# A spring that forgives every step, and a bond that does not

To get the slope of an energy curve from computed energies, take one point at a distance $h$ on either side and divide the energy difference by $2h$. For a harmonic spring this is exact at any $h$, because the curvature contributes equally to both energies and cancels. A chemical bond is nearly a spring. The figure shows what the "nearly" does to a model diatomic, a Morse curve with round parameters, at a bond length of 2 bohr. Its energies are rounded to eight decimals.

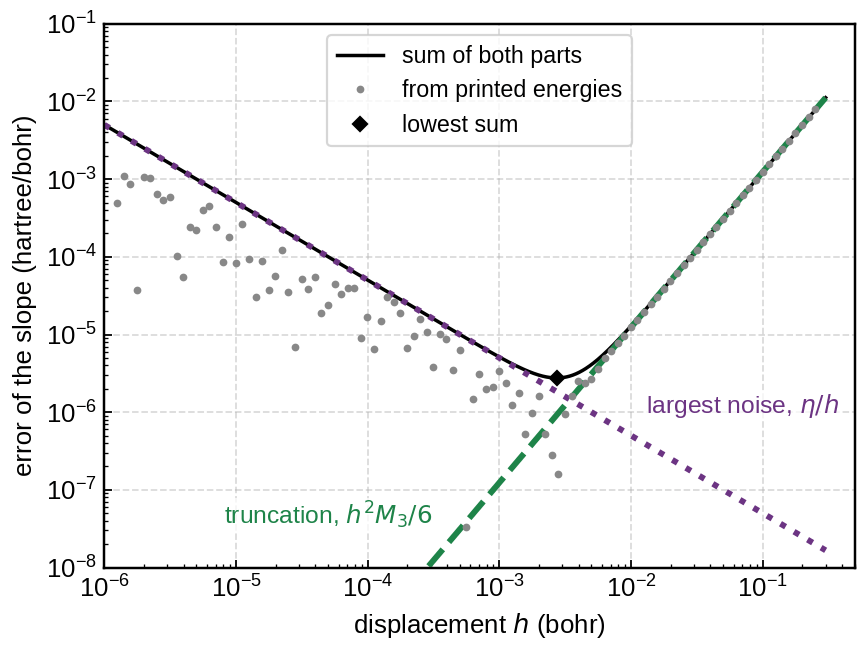

## What carries over

Start with the dotted purple line. Rounding shifts each energy by at most $\eta = 5\times10^{-9}$ hartree, so the slope is wrong by at most $\eta/h$. The shape of the curve doesn't enter, and a spring with equally rounded energies has the same line. For the spring it is the whole story: a wider step always lowers this limit.

On the left, the bond follows the same rule. The black curve lies on the purple line, and the grey points, calculated from the rounded energies, scatter below it because rounding errors rarely take their worst values together.

## What changes

The dashed green line is the bond's own contribution. A bond is stiffer in compression than in stretching, and this asymmetry doesn't cancel between the two points. It leaves an error $h^2M_3/6$, where $M_3$ is the size of the third derivative of the energy. The line therefore measures the anharmonicity. At $h=10^{-2}$ bohr it stands at about $1.2\times10^{-5}$ hartree/bohr, so

$$M_3\approx\frac{6\times1.2\times10^{-5}}{(10^{-2})^2}\approx0.7\ \text{hartree/bohr}^3.$$

Now go to $h=10^{-1}$ bohr and compare the green line with the purple one. The vertical gap, more than four powers of ten, is the price of treating the bond as a spring at that step.

The black curve adds the two errors, and the diamond marks its lowest point. It sits to the left of the crossing because the lines differ in steepness. Widening the step by 1% raises the green error by 2% but lowers the purple one by only 1%. These changes balance where the purple error is twice the green, as you can check directly below the diamond.

The spring can now be recovered gradually. Make $M_3$ eight times smaller, with the rounding unchanged, and the green line drops by a factor of eight. The 2:1 balance then occurs at twice the step, with half the total error. On the figure, the diamond slides down to the right, parallel to the purple line. In the harmonic limit it slides away altogether: a spring has no best step, and the one you read at the diamond exists only because the bond is anharmonic.